# When does a Crank–Nicolson step turn negative?

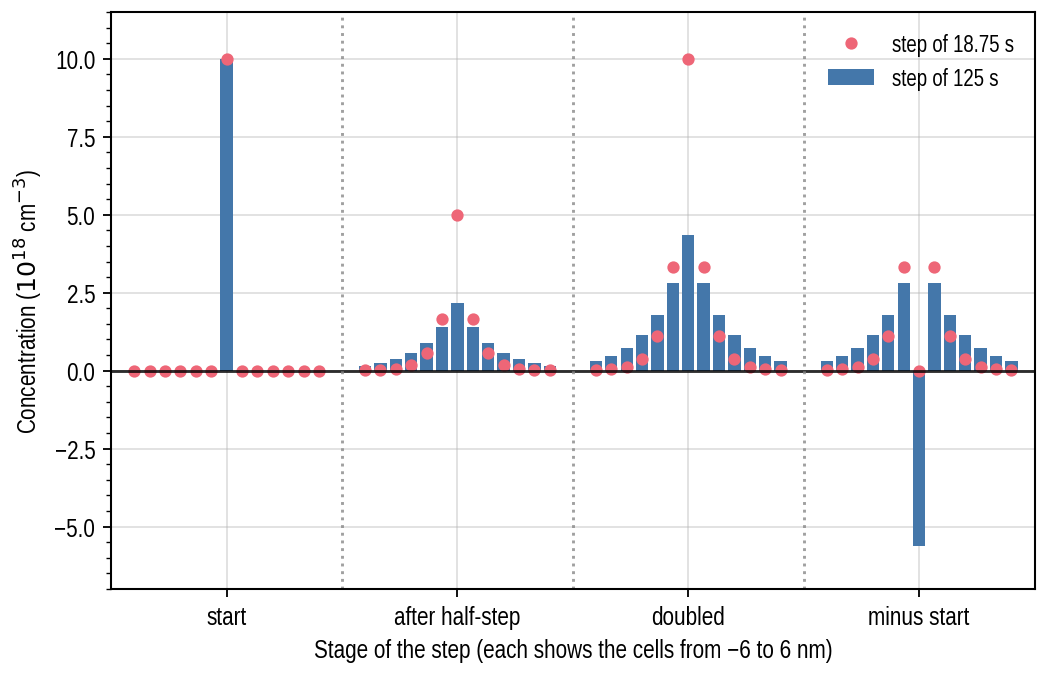

Antimony starts in one cell of a silicon grid, width $h=1$ nm, and diffuses with constant $D=0.080\ \mathrm{nm^2/s}$, far from any wall. The last group is the profile after one computed time step $\Delta t$.

## Derivation

With $r=D\Delta t/h^2$ and $(Lu)_j=2u_j-u_{j-1}-u_{j+1}$, the step from $u$ to $u'$ is

$$\left(1+\tfrac r2L\right)u'=\left(1-\tfrac r2L\right)u=\left[2-\left(1+\tfrac r2L\right)\right]u .$$

Hence $u'=2Bu-u$, where $B=(1+\tfrac r2L)^{-1}$.

- **After half-step:** $B$, a backward Euler half-step, spreads the spike into a positive, geometrically decaying profile. The centre keeps a fraction $1/\sqrt{1+2r}$.
- **Doubled:** the shape stays, but the dose is now twice too large.
- **Minus start:** the excess dose is removed entirely from the centre.

So the centre turns negative exactly when the half-step leaves it less than half the spike: $\sqrt{1+2r}>2$, or $r>3/2$.

## Test

The threshold is $\Delta t=1.5h^2/D=18.75$ s. Follow the central salmon point: it halves, doubles back and lands on the zero line.

For 125 s, $r=10$, and $1/\sqrt{21}\approx0.22$ of the spike should survive the half-step. Read that central blue bar, double it and subtract 10: the result is the depth of the last central bar.